Conversion between the McMillan–Mayer and Lewis–Randall frames

1. States, conventions and result

A liquid mixture consists of a solvent w and one solute s. The solute is a neutral salt that gives ν ions per formula unit; a nonelectrolyte is the case ν = 1. The amount n_s counts moles of formula units, the chemical potentials μ_w and μ_s are molar, and the temperature T is fixed throughout. The gas constant is R = N_A k_B. In a volume V the molar concentrations are c_w = n_w/V and c = n_s/V. With M_w the molar mass of the solvent, the molality is

m = n_s/(n_w M_w) = c/(c_w M_w).   (1)

The partial molar volumes V_w and V_s are the derivatives of V with respect to n_w and n_s at fixed pressure p and fixed amount of the other component. Thus V_s refers to a mole of formula units. Because V is homogeneous of degree one in the amounts, Euler's theorem and its differential at fixed p give

c_w V_w + c V_s = 1,   c_w dV_w + c dV_s = 0.   (2)

The Gibbs energy obeys dG = V dp + μ_w dn_w + μ_s dn_s, and the equality of its mixed derivatives gives, at fixed composition,

∂μ_i/∂p = V_i,   i = w, s.   (3)

The premise of the conversion is that V_w and V_s do not depend on pressure. They may depend on composition. We take V_w > 0, and we let both volumes have finite limits at infinite dilution, where V_w becomes the molar volume V_w* of the pure solvent.

Since V = n_w V_w + n_s V_s, a closed sample then keeps its volume under compression, and m fixes both c and c_w. Adding solute at fixed n_w changes c at the rate (1 − cV_s)/V = c_w V_w/V, which is positive. Hence c labels the composition as well as m does. A prime will denote d/dc, so that the second relation in (2) reads c_w V_w′ + c V_s′ = 0.

In the Lewis–Randall (LR) frame the solution is held at a reference pressure p₀. Let μ_w* be the chemical potential of the pure solvent at p₀. The osmotic coefficient φ_LR and the molar-scale mean activity coefficient y_LR are defined by

μ_w(LR) = μ_w* − νRT m M_w φ_LR,
μ_s(LR) = μ°_LR + νRT ln(y_LR c/c°).   (4)

In the McMillan–Mayer (MM) frame the solvent chemical potential is held at μ_w*. This is the state of a solution separated from pure solvent at p₀ by a membrane that passes the solvent and retains the solute. The pressure of the solution is p₀ + Π, where Π is the osmotic pressure, and the coefficients are defined by

Π = νRT c φ_MM,
μ_s(MM) = μ°_MM + νRT ln(y_MM c/c°).   (5)

Here c° = 1 mol/L, and constant stoichiometric factors are absorbed in the standard potentials μ°. Each standard potential is fixed by requiring that its y tend to 1 as c → 0. In that limit both states become the pure solvent at p₀, so Π → 0.

We compare the LR state and the MM state of the same molality, which by the premise also have the same molarity. The result to be derived is

φ_LR = φ_MM (1 − cV_s),   (6)

ln y_LR = ln y_MM − cV_s φ_MM,   (7)

with V_s taken at the concentration c of the solution.

2. First derivation: compression of a closed sample

Take a sample in the LR state and raise its pressure at fixed n_w and n_s. By (3) and V_w > 0, the solvent chemical potential rises steadily. When it reaches μ_w*, the sample could be put against the membrane without any flow of solvent. It is then in the MM state of the same molality, and its pressure is p₀ + Π. Integration of (3) along this path gives, for either component,

μ_i(MM) − μ_i(LR) = ∫ V_i dp = ΠV_i,   (8)

where the integral runs from p₀ to p₀ + Π and the last step uses the premise.

For the solvent, μ_w(MM) = μ_w*. The left side of (8) is then the lowering of the solvent potential written in (4), and

νRT m M_w φ_LR = ΠV_w.   (9)

Insert Π from (5) and cancel νRT. By (1), c/(m M_w) = c_w, so

φ_LR = φ_MM c V_w/(m M_w) = φ_MM c_w V_w.

The first relation in (2) replaces c_w V_w by 1 − cV_s, which proves (6). The factor arises because φ_MM refers the osmotic pressure to the solute per volume V of solution, whereas (9) refers it to the solute per volume n_w V_w.

For the solute, subtract the second line of (4) from the second line of (5). The concentration is the same in both states and cancels from the logarithms, so (8) becomes

μ°_MM − μ°_LR + νRT ln(y_MM/y_LR) = ΠV_s.   (10)

Now let c → 0. Both activity coefficients tend to 1, Π tends to zero and V_s stays finite. The two standard potentials, which do not depend on c, are therefore equal. What remains of (10) is

ln y_LR = ln y_MM − ΠV_s/(νRT).

By (5), Π/(νRT) = cφ_MM, which proves (7). The number ν has cancelled: the work ΠV_s belongs to a whole formula unit and is shared among ν ions, while Π itself contains a factor ν.

3. Second derivation: number fluctuations in an open volume

This route finds the concentration derivatives of the chemical potentials from the fluctuations of the particle numbers, and integrates them from infinite dilution. It uses none of the equations (8) to (10).

Fluctuation matrix. Consider a fixed volume V open to both components, and write λ_i = μ_i/(RT). We count electrically neutral configurations, with N_w solvent molecules and N_s formula units, so that the salt is a single component. With Q the canonical partition function, the grand partition function is

Ξ = Σ Q(N_w, N_s, V, T) exp(λ_w N_w + λ_s N_s),   (11)

summed over N_w and N_s. In the thermodynamic limit ln Ξ = pV/(k_B T). Successive derivatives of ln Ξ with respect to the λ_i are the cumulants of the particle numbers. With δN_i = N_i − ⟨N_i⟩ and c_s ≡ c,

c_i = ∂(p/RT)/∂λ_i = ⟨N_i⟩/(N_A V),
B_ij = ∂c_i/∂λ_j = ⟨δN_i δN_j⟩/(N_A V),
C_ijk = ∂B_ij/∂λ_k = ⟨δN_i δN_j δN_k⟩/(N_A V).   (12)

The Kirkwood–Buff matrix B and the third cumulants C are symmetric in all their indices. We assume that they are finite and continuous for c > 0, and that B_ss > 0. Any small change of state obeys

dc_i = B_iw dλ_w + B_is dλ_s,   dp/(RT) = c_w dλ_w + c dλ_s.   (13)

Constraint on the fluctuations. A change of pressure at fixed composition has dλ_j = V_j dp/(RT) by (3), and it has dc_i = 0 by the premise. The first relation in (13) then gives

B_iw V_w + B_is V_s = 0,   and in particular   B_sw = −(V_s/V_w) B_ss.   (14)

The vector of partial volumes is thus a null vector of B. Equivalently, the variance of V_w δN_w + V_s δN_s, divided by V, vanishes in the thermodynamic limit. The single function B_ss determines the whole matrix.

Slopes in the two frames. Write B_MM for B_ss at concentration c and pressure p₀ + Π(c), and B_LR for B_ss at the same c and pressure p₀. Along the line of MM states dλ_w = 0. Equations (13) reduce to dc = B_MM dλ_s and dΠ = RT c dλ_s, so that

λ_s′(MM) = 1/B_MM,   Π′ = RT c/B_MM.   (15)

Along the line of LR states dp = 0, so dλ_w = −(c/c_w) dλ_s. Inserting this in the first relation of (13), and using (14) and (2), we find

dc = (B_ss − cB_sw/c_w) dλ_s = B_ss [1 + cV_s/(c_w V_w)] dλ_s = B_ss dλ_s/(1 − cV_s).

Therefore

λ_s′(LR) = (1 − cV_s)/B_LR.   (16)

Relation between the two variances. The quantities B_MM and B_LR belong to different pressures, and the third cumulants connect them. Differentiate the identity B_sw V_w + B_ss V_s = 0 with respect to λ_s at fixed λ_w. The partial volumes are functions of c, and ∂c/∂λ_s = B_ss, so ∂V_j/∂λ_s = V_j′ B_ss. With the symmetry C_sws = C_ssw, the result is

C_ssw V_w + C_sss V_s + B_ss (B_sw V_w′ + B_ss V_s′) = 0.   (17)

The first two terms are the derivative of B_ss along the direction (V_w, V_s) in the plane of λ_w and λ_s. This is the direction of compression at fixed composition, so they equal RT ∂B_ss/∂p at fixed c. In the bracket, use (14) for B_sw and put V_w′ = −cV_s′/c_w. The bracket becomes

B_ss V_s′ [1 + cV_s/(c_w V_w)] = B_ss V_s′/(1 − cV_s).

Dividing (17) by B_ss² now gives, at fixed c,

RT ∂(1/B_ss)/∂p = V_s′/(1 − cV_s).   (18)

The right side does not depend on pressure. Hence 1/B_ss is linear in p, and

1/B_LR = 1/B_MM − ΠV_s′/[RT(1 − cV_s)].   (19)

Integration for the solute. Insert (19) in (16):

λ_s′(LR) = (1 − cV_s)/B_MM − ΠV_s′/(RT).   (20)

By (15), the term 1/B_MM is λ_s′(MM) and the term cV_s/B_MM is V_s Π′/(RT). The two terms that contain Π combine into a total derivative,

λ_s′(LR) = λ_s′(MM) − (ΠV_s)′/(RT).

According to (4) and (5), λ_s′ = ν/c + ν(ln y)′ in each frame. The terms ν/c cancel, leaving

ν (ln y_LR − ln y_MM)′ = −(ΠV_s)′/(RT).

Both logarithms and the product ΠV_s vanish as c → 0. Integration from that limit gives ln y_LR − ln y_MM = −ΠV_s/(νRT) = −cV_s φ_MM, which is (7).

Integration for the solvent. On the LR line λ_w′ = −(c/c_w) λ_s′. Take λ_s′ from (20), with 1/B_MM = Π′/(RT c) from (15). Then

RT λ_w′(LR) = −Π′(1 − cV_s)/c_w + Π cV_s′/c_w = −Π′V_w − ΠV_w′ = −(ΠV_w)′,   (21)

where the second step uses both relations in (2). At c = 0 the solvent potential is μ_w* and Π is zero, so μ_w(LR) − μ_w* = −ΠV_w. The definitions (4) and (5) turn this into m M_w φ_LR = cV_w φ_MM. With (1) and (2) it becomes φ_LR = φ_MM (1 − cV_s), which is (6).

4. What each route assumes

Both routes assume equilibrium at one temperature, a single solvent, a single neutral solute component, and the normalisation y → 1 at infinite dilution. Both use the identities (1) to (3) and compare states of equal molality. Neither specifies the forces between the particles or the form of y as a function of c.

The compression route follows one sample at one composition. It requires that the sample remain a single phase between p₀ and p₀ + Π, and that V_w and V_s be constant over this interval at that composition. Lower concentrations enter through the limit that equates the standard potentials, for which a bounded V_s and Π → 0 suffice. No derivative with respect to concentration is taken.

In this route the premise is used twice: to evaluate the integral in (8), and to equate the concentrations of the two states. If it is dropped, the integral is ΠV̄_i, where V̄_i is the mean of V_i over the pressure interval, and the states have different molarities c_MM and c_LR. Each frame's definitions then contain its own molarity, and the steps of Section 2 give

φ_LR = φ_MM c_MM V̄_w/(m M_w),
ln y_LR = ln y_MM + ln(c_MM/c_LR) − c_MM V̄_s φ_MM.   (22)

These reduce to (6) and (7) when the partial volumes do not depend on pressure.

The fluctuation route assumes the thermodynamic limit of the neutral grand ensemble, finite second and third cumulants, and B_ss > 0. It integrates over concentration, so it needs these conditions and the premise at every concentration between zero and c, and at every pressure between the LR and MM lines. The region between the lines must therefore contain no phase boundary and no point where the fluctuations diverge. The partial volumes must be differentiable for c > 0. At c = 0 continuity suffices, because the integrands are the total derivatives of ΠV_s and ΠV_w; a term in V_s proportional to √c is thus allowed. The matrix B is singular by (14), and the derivation does not invert it.

The fluctuation route also shows when the two frames have the same fluctuations. By (19), B_LR = B_MM if V_s′ = 0. If the two were equated for a composition-dependent V_s, the last term of (20) would be lost, and the calculated ln y_LR would be in error by the integral of ΠV_s′/(νRT) from 0 to c. For constant V_s, define in each frame the thermodynamic factor Γ = 1 + d ln y/d ln c. Equations (15) and (16) then give

Γ_MM = c/(νB_ss),   Γ_LR = (1 − cV_s) Γ_MM.   (23)

5. A model of a caesium iodide solution

The molal-scale coefficient γ of the LR frame is defined by writing μ_s(LR) as a constant plus νRT ln(γm), with γ → 1 at infinite dilution. Comparison with (4) shows that γm/(y_LR c) is independent of concentration. By (1) its limiting value is V_w*/M_w, so

γ = y_LR c_w V_w*.   (24)

We now take both partial volumes to be independent of composition as well. Then V_w = V_w*, and (1), (2) and (24) give

c = m M_w/(V_w + m M_w V_s),   ln γ = ln y_LR + ln(1 − cV_s).   (25)

Represent CsI in water by a model salt of two singly charged ions, ν = 2, at m = 1 mol/kg and T = 298.15 K. The assumed parameters of the model are V_s = 60 cm³/mol, V_w = 18 cm³/mol, M_w = 18 g/mol, a relative permittivity ε_r = 78 of the solvent, and a common ion diameter a = 0.3 nm. All the numbers below are results of this model.

In the MM frame the model is defined by a Debye–Hückel term plus the second virial term of hard spheres,

ln y_MM = −(ℓ/2a) x/(1 + x) + 2bc,   (26)

where, in SI units and with e the elementary charge,

ℓ = e²/(4πε₀ε_r k_B T),   x = a√(8πℓN_A c),   b = 4πN_A a³/3.

Along the MM line dΠ = c dμ_s, which by (5) means d[c(φ_MM − 1)] = c d ln y_MM. Since c is proportional to x², the electrostatic part requires the integral of x²/(1 + x)² from zero, which is 1 + x − 1/(1 + x) − 2 ln(1 + x). Hence

φ_MM = 1 − [ℓ/(2ax²)] [1 + x − 1/(1 + x) − 2 ln(1 + x)] + bc.   (27)

Differentiation of (26) gives

Γ_MM = 1 − (ℓ/4a) x/(1 + x)² + 2bc.   (28)

Equation (25) yields c = 0.943 mol/L and cV_s = 0.0566. The other quantities are ℓ = 0.719 nm, x = 0.961 and bc = 0.0643. The MM state has

φ_MM = 0.929,   ln y_MM = -0.458,   Γ_MM = 0.979,

and its pressure exceeds p₀ by Π = 4.35 MPa. The conversions (6), (7) and (23) give

φ_LR = 0.877,   ln y_LR = -0.511,   Γ_LR = 0.923.

Following the fluctuation route instead, we integrate (Γ_LR − 1)/c from zero to the final concentration, with Γ_LR from (23) and (28), and obtain the same value, ln y_LR = -0.511.

The change of frame lowers the molar-scale activity coefficient from y_MM = 0.632 to y_LR = 0.600. The separate change of concentration scale in (25) then gives γ = 0.566. The osmotic coefficient is lowered by cV_s φ_MM = 0.053, which in this model is 74 percent of the whole departure 1 − φ_MM from ideality in the MM frame.

The two frames agree in dilute solution and draw apart as salt is added, as the plot of the model's osmotic and activity coefficients against molality shows for T = 298.15 K, V_s = 60 cm³/mol and the other parameters unchanged. Both φ_MM and y_MM pass through a minimum and rise again, whereas over the range shown φ_LR levels off and y_LR keeps falling, because the same growing term cV_s φ_MM is subtracted from φ_MM and from ln y_MM. The molal-scale coefficient γ lies below y_LR by the further factor 1 − cV_s of (25).

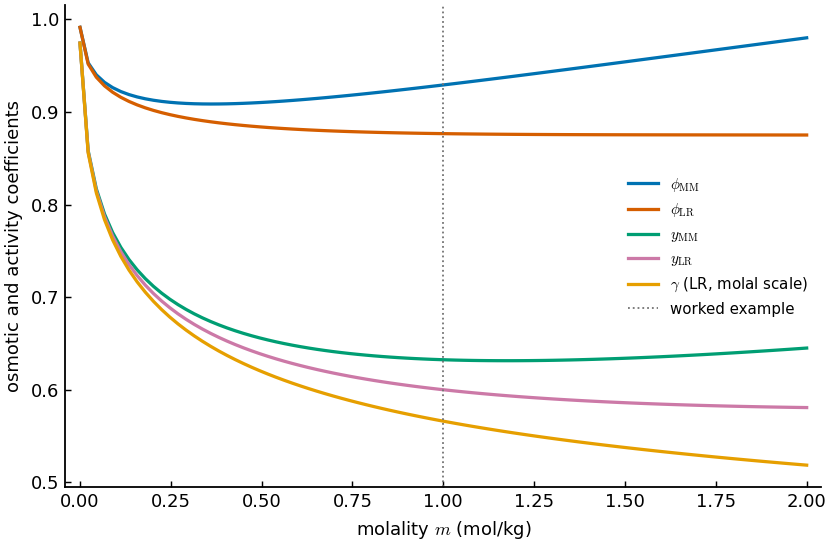

